# Gain-plane relation between $U$, $K$ and the complex gain ratio

## Premises and definitions

A linear two-port is considered at one angular frequency $\omega$, with time factor $e^{+j\omega t}$, peak phasors and currents counted positive into the ports:

$$I_1=y_{11}V_1+y_{12}V_2,\qquad I_2=y_{21}V_1+y_{22}V_2 .$$

Write $g_{ik}=\operatorname{Re}y_{ik}$ and $P=y_{12}y_{21}$. The complex gain ratio, Mason's gain and the stability factor are defined by

$$A=\frac{y_{21}}{y_{12}},\qquad U=\frac{|y_{21}-y_{12}|^2}{4\,(g_{11}g_{22}-g_{12}g_{21})},\qquad K=\frac{2g_{11}g_{22}-\operatorname{Re}P}{|P|}. \tag{1}$$

The premises are $y_{12}\neq0$, $y_{21}\neq0$ and $g_{11}g_{22}\neq g_{12}g_{21}$. The maximum stable gain is defined as $m=|A|$, and $\theta$ is the phase in $A=m\,e^{j\theta}$.

## Results

**Main relation.** Under these premises

$$U=\frac{|A-1|^2}{2\,(K|A|-\operatorname{Re}A)}=\frac{m^2+1-2m\cos\theta}{2m\,(K-\cos\theta)} . \tag{2}$$

The relation connects four real quantities: $U$, $K$, $m$ and $\cos\theta$. The following results are proved below.

**(a) Cosine of the phase from $U$, $K$ and $m$.** If $U\neq1$,

$$\cos\theta=\frac{2mUK-m^2-1}{2m\,(U-1)} . \tag{3}$$

**(b) What remains open without the phase.** For fixed $m$ and fixed $K>1$, the values of $U$ fill the closed interval with the end points

$$U_\pi=\frac{(m+1)^2}{2m(K+1)}\quad(\theta=\pi),\qquad U_0=\frac{(m-1)^2}{2m(K-1)}\quad(\theta=0). \tag{4}$$

The interval shrinks to the single value $U=1$ if and only if $m^2+1=2Km$. In every other case with $K>1$, the pair $K$, $m$ does not determine $U$ until $\cos\theta$ is given.

**(c) Circle in the gain plane.** Let $K>1$, $g_{11}>0$ and $A\neq1$. The largest transducer power gain with passive terminations is

$$G=m\left(K-\sqrt{K^2-1}\right), \tag{5}$$

and it obeys

$$\frac{|A-G|^2}{|A-1|^2}=\frac{G}{U}. \tag{6}$$

For $G\neq U$, the point $A$ therefore lies on a circle in the complex plane with centre $a_0$ on the real axis and radius $\rho$:

$$a_0=\frac{G(U-1)}{U-G},\qquad \rho=\frac{\sqrt{GU}\,|G-1|}{|U-G|}. \tag{7}$$

**(d) Scattering parameters.** For real positive reference resistances $R_1$, $R_2$ for which the scattering matrix exists,

$$A=\frac{S_{21}}{S_{12}},\qquad K=\frac{1-|S_{11}|^2-|S_{22}|^2+|\det S|^2}{2|S_{12}S_{21}|}. \tag{8}$$

**(e) Added feedback capacitance.** A lossless capacitance $C_x$ between the two signal terminals of a two-port with a common third terminal leaves $U$ unchanged. If $A_x$ and $K_x$ denote the new ratio and stability factor, and $U\neq0$, then

$$K_x=\frac{1}{|A_x|}\left(\operatorname{Re}A_x+\frac{|A_x-1|^2}{2U}\right). \tag{9}$$

## Proof of the main relation

The numerator of $U$ follows from $y_{21}=Ay_{12}$:

$$|y_{21}-y_{12}|^2=|y_{12}|^2\,|A-1|^2 .$$

For the denominator, solve the definition of $K$ for the product of the conductances:

$$4g_{11}g_{22}=2|P|K+2\operatorname{Re}(y_{12}y_{21}).$$

With $b_{ik}=\operatorname{Im}y_{ik}$,

$$\operatorname{Re}(y_{12}y_{21})=g_{12}g_{21}-b_{12}b_{21},\qquad \operatorname{Re}(y_{12}^*y_{21})=g_{12}g_{21}+b_{12}b_{21}.$$

Adding the two lines and doubling gives

$$4g_{12}g_{21}=2\operatorname{Re}(y_{12}y_{21})+2\operatorname{Re}(y_{12}^*y_{21}).$$

In the difference the terms $2\operatorname{Re}(y_{12}y_{21})$ cancel:

$$4(g_{11}g_{22}-g_{12}g_{21})=2|P|K-2\operatorname{Re}(y_{12}^*y_{21}).$$

Since $|P|=|y_{12}|^2|A|$ and $y_{12}^*y_{21}=|y_{12}|^2A$, the right side equals $2|y_{12}|^2(K|A|-\operatorname{Re}A)$. This is nonzero by premise. Dividing the numerator by it cancels $|y_{12}|^2$ and gives the first form of (2). The second form follows from $|A-1|^2=m^2+1-2m\cos\theta$ and $\operatorname{Re}A=m\cos\theta$.

## Proof of (a) and (b)

Multiplying (2) by its denominator gives

$$2mUK-2mU\cos\theta=m^2+1-2m\cos\theta .$$

Collecting the terms in $\cos\theta$ gives $2m(U-1)\cos\theta=2mUK-m^2-1$, which is (3) for $U\neq1$.

For (b), put $u=\cos\theta$ and differentiate (2) at fixed $m$ and $K$:

$$\frac{\partial U}{\partial u}=\frac{-2m(K-u)+m^2+1-2mu}{2m(K-u)^2}=\frac{m^2+1-2Km}{2m(K-u)^2}. \tag{10}$$

For $K>1$ the denominator is positive on $-1\le u\le1$, and the numerator does not depend on $u$. Hence $U$ is strictly monotonic in $u$ or constant. Its extreme values are those at $u=\mp1$, which are (4), and continuity fills the interval between them. It is constant if and only if $m^2+1=2Km$. Inserting this in (2) gives $U=1$.

Each phase occurs in some two-port. In an arbitrary unit of conductance take

$$y_{12}=1,\qquad y_{21}=m\,e^{j\theta},\qquad y_{11}=y_{22}=\sqrt{\frac{m(K+\cos\theta)}{2}} .$$

The root is real for $K>1$. Then $2g_{11}g_{22}-\operatorname{Re}P=mK$ and $|P|=m$, so this two-port has the prescribed $K$, $m$ and $\theta$.

## Proof of (c)

**The gain $G$.** From $K>1$ follows $2g_{11}g_{22}>|P|+\operatorname{Re}P\ge0$, so $g_{11}>0$ implies $g_{22}>0$. Terminate port 2 with $Y_L$, $\operatorname{Re}Y_L=x>0$. From $I_2=-Y_LV_2$ follow

$$\frac{V_2}{V_1}=-\frac{y_{21}}{y_{22}+Y_L},\qquad Y_{\rm in}=y_{11}-\frac{P}{y_{22}+Y_L}.$$

Let $y_{22}+Y_L=p+jv$ with $p=g_{22}+x$, and $P=P_r+jP_i$. The ratio of load power $\tfrac12x|V_2|^2$ to input power $\tfrac12\operatorname{Re}(Y_{\rm in})|V_1|^2$ is $|y_{21}|^2/q$, where

$$q=\frac{g_{11}(p^2+v^2)-P_rp-P_iv}{x}. \tag{11}$$

The susceptance part is smallest at $v=P_i/(2g_{11})$, where it contributes $-P_i^2/(4g_{11})$ to the numerator. Put $N=2g_{11}g_{22}-P_r=K|P|$. Expanding $p=g_{22}+x$ then gives

$$q=g_{11}x+N+\frac{N^2-|P|^2}{4g_{11}x},$$

because $N^2-|P|^2=4g_{11}^2g_{22}^2-4g_{11}g_{22}P_r-P_i^2$. As $N>|P|$, all three terms are positive. The inequality between arithmetic and geometric means gives the minimum

$$q_{\min}=N+\sqrt{N^2-|P|^2}=|P|\left(K+\sqrt{K^2-1}\right),$$

attained at $x=\sqrt{N^2-|P|^2}/(2g_{11})$. Thus $q>0$ and $\operatorname{Re}Y_{\rm in}>0$ for every load with $x>0$.

The power entering port 1 does not exceed the available power of the source and equals it when the source admittance is $Y_{\rm in}^*$. The largest transducer gain is therefore $|y_{21}|^2/q_{\min}$. With $|y_{21}|^2/|P|=m$ and $(K+\sqrt{K^2-1})(K-\sqrt{K^2-1})=1$, this is (5).

**The ratio of distances.** Equation (5) gives $(mK-G)^2=m^2(K^2-1)$, hence $G^2+m^2=2GKm$. Therefore

$$|A-G|^2=m^2+G^2-2G\operatorname{Re}A=2G\,(K|A|-\operatorname{Re}A).$$

By (2), the bracket equals $|A-1|^2/(2U)$. This proves (6); here $U>0$, because $K>1$ and $A\neq1$.

**The circle.** Put $k=G/U\neq1$. Expanding $|A-G|^2=k|A-1|^2$ and dividing by $1-k$ gives

$$|A|^2-\frac{2(G-k)}{1-k}\operatorname{Re}A+\frac{G^2-k}{1-k}=0 .$$

The centre is $a_0=(G-k)/(1-k)$, and completing the square gives

$$\rho^2=\frac{(G-k)^2-(G^2-k)(1-k)}{(1-k)^2}=\frac{k(G-1)^2}{(1-k)^2}.$$

Inserting $k=G/U$ yields (7).

## Proof of (d)

Define the waves $a_i=(V_i+R_iI_i)/(2\sqrt{R_i})$ and $b_i=(V_i-R_iI_i)/(2\sqrt{R_i})$, with $b=Sa$. With the normalised elements $\hat y_{ik}=\sqrt{R_iR_k}\,y_{ik}$,

$$S=(1-\hat y)(1+\hat y)^{-1}=2(1+\hat y)^{-1}-1 .$$

Let $\hat P=\hat y_{12}\hat y_{21}$ and $D_S=\det(1+\hat y)\neq0$. Inverting the matrix $1+\hat y$ gives $S_{12}=-2\hat y_{12}/D_S$ and $S_{21}=-2\hat y_{21}/D_S$. Their ratio is $A$, since both off-diagonal elements carry the same factor $\sqrt{R_1R_2}$. The other quantities are

$$D_SS_{11}=(1-\hat y_{11})(1+\hat y_{22})+\hat P,\qquad D_SS_{22}=(1+\hat y_{11})(1-\hat y_{22})+\hat P,$$

$$D_S\det S=(1-\hat y_{11})(1-\hat y_{22})-\hat P,\qquad D_S=(1+\hat y_{11})(1+\hat y_{22})-\hat P .$$

Form $|D_S|^2(1-|S_{11}|^2-|S_{22}|^2+|\det S|^2)$. The terms $|\hat P|^2$ cancel. The squared products combine to

$$\left(|1+\hat y_{11}|^2-|1-\hat y_{11}|^2\right)\left(|1+\hat y_{22}|^2-|1-\hat y_{22}|^2\right)=(4\hat g_{11})(4\hat g_{22}).$$

In the terms linear in $\hat P$, the four products $(1\pm\hat y_{11})(1\pm\hat y_{22})$ add to 4, leaving $-8\operatorname{Re}\hat P$. The sum is $8(2\hat g_{11}\hat g_{22}-\operatorname{Re}\hat P)$, while $2|D_S|^2|S_{12}S_{21}|=8|\hat P|$. Their quotient is $K$, because the common factor $R_1R_2$ cancels.

## Proof of (e)

The current $j\omega C_x(V_1-V_2)$ flows through the capacitance from terminal 1 to terminal 2. The new matrix is

$$Y_x=Y+j\omega C_x\begin{pmatrix}1&-1\\-1&1\end{pmatrix}. \tag{12}$$

All $g_{ik}$ are unchanged, and $y_{21}-y_{12}$ is unchanged because both elements receive the same term. Hence $U$ in (1) is unchanged. Provided the new off-diagonal elements are nonzero, (2) applies to $Y_x$ with the old $U$. Solving it for $K_x$ gives (9).

## Numerical illustration: SiGe HBT with added collector–base capacitance

A model SiGe heterojunction bipolar transistor in common-emitter connection is evaluated at 50 GHz. Port 1 is base–emitter and port 2 is collector–emitter. The assumed model parameters are:

- transconductance $g_m$ = 200 mA/V;
- base–emitter resistance $r_\pi$ = 1500 Ω and capacitance $C_\pi$ = 100 fF;
- internal collector–base capacitance $C_\mu$ = 10 fF;
- output resistance $r_o$ = 2000 Ω and series base resistance $r_b$ = 20 Ω.

The added capacitance between the outer base and collector terminals is $C_x$ = 10 fF. The numbers below belong to this model.

**Admittances.** Inside the base resistance, Kirchhoff's current law gives

$$y^i_{11}=\frac1{r_\pi}+j\omega(C_\pi+C_\mu),\quad y^i_{12}=-j\omega C_\mu,\quad y^i_{21}=g_m-j\omega C_\mu,\quad y^i_{22}=\frac1{r_o}+j\omega C_\mu .$$

The inner base voltage is $V_1-r_bI_1$. Substituting it and solving for $I_1$, then $I_2$, gives with $D=1+r_by^i_{11}$

$$y_{11}=\frac{y^i_{11}}D,\quad y_{12}=\frac{y^i_{12}}D,\quad y_{21}=\frac{y^i_{21}}D,\quad y_{22}=y^i_{22}-\frac{r_b\,y^i_{12}y^i_{21}}D .$$

Multiplication by $R_0$ = 50 Ω makes the elements dimensionless and leaves $A$, $U$ and $K$ unchanged. Before $C_x$ is added:

| Element | Real part | Imaginary part |
|---|---:|---:|
| $R_0y_{11}$ | 0.8162 | 1.148 |
| $R_0y_{12}$ | −0.07216 | −0.1058 |
| $R_0y_{21}$ | 6.663 | −4.700 |
| $R_0y_{22}$ | 0.3203 | 0.5757 |

By (12), the capacitance adds $jR_0\omega C_x$, with $R_0\omega C_x$ = 0.1571, to the diagonal elements and subtracts it from the other two.

**Gains.** Equations (1), (2) and (5) give:

| Quantity | Without $C_x$ | With $C_x$ |
|---|---:|---:|
| $m=\lvert A\rvert$ | 63.67 | 30.25 |
| $\theta$ in degrees | 89.10 | 69.26 |
| $K$ | 1.437 | 1.015 |
| $U$ from definition (1) | 22.39 | 22.39 |
| $U$ from relation (2) | 22.39 | 22.39 |
| $G$ | 25.78 | 25.51 |

The capacitance lowers both the maximum stable gain and $K$, while $U$ stays at 13.5 dB.

**Role of the phase.** If only $m$ and $K$ of the transistor with $C_x$ were given, (4) would allow any $U$ from 8.01 to 972. The phase $\theta$ = 69.26° selects $U$ = 22.39 from this interval.

Relation (2), read at fixed $m$ and $K$, gives $U$ as a function of $\theta$, plotted for $m$ = 30.25, $K$ = 1.015 (with $C_x$) and for $m$ = 63.67, $K$ = 1.437 (without $C_x$). Both curves fall as $\theta$ grows, and the one with $C_x$ covers much the wider range of $U$. They reach the same $U$ = 22.39 at different phases, 69.26° with $C_x$ and 89.10° without it.

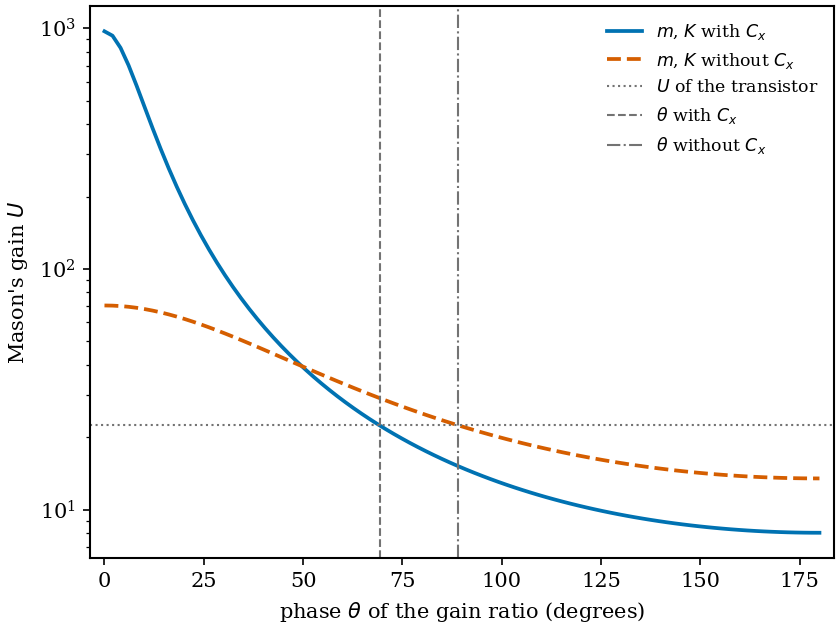

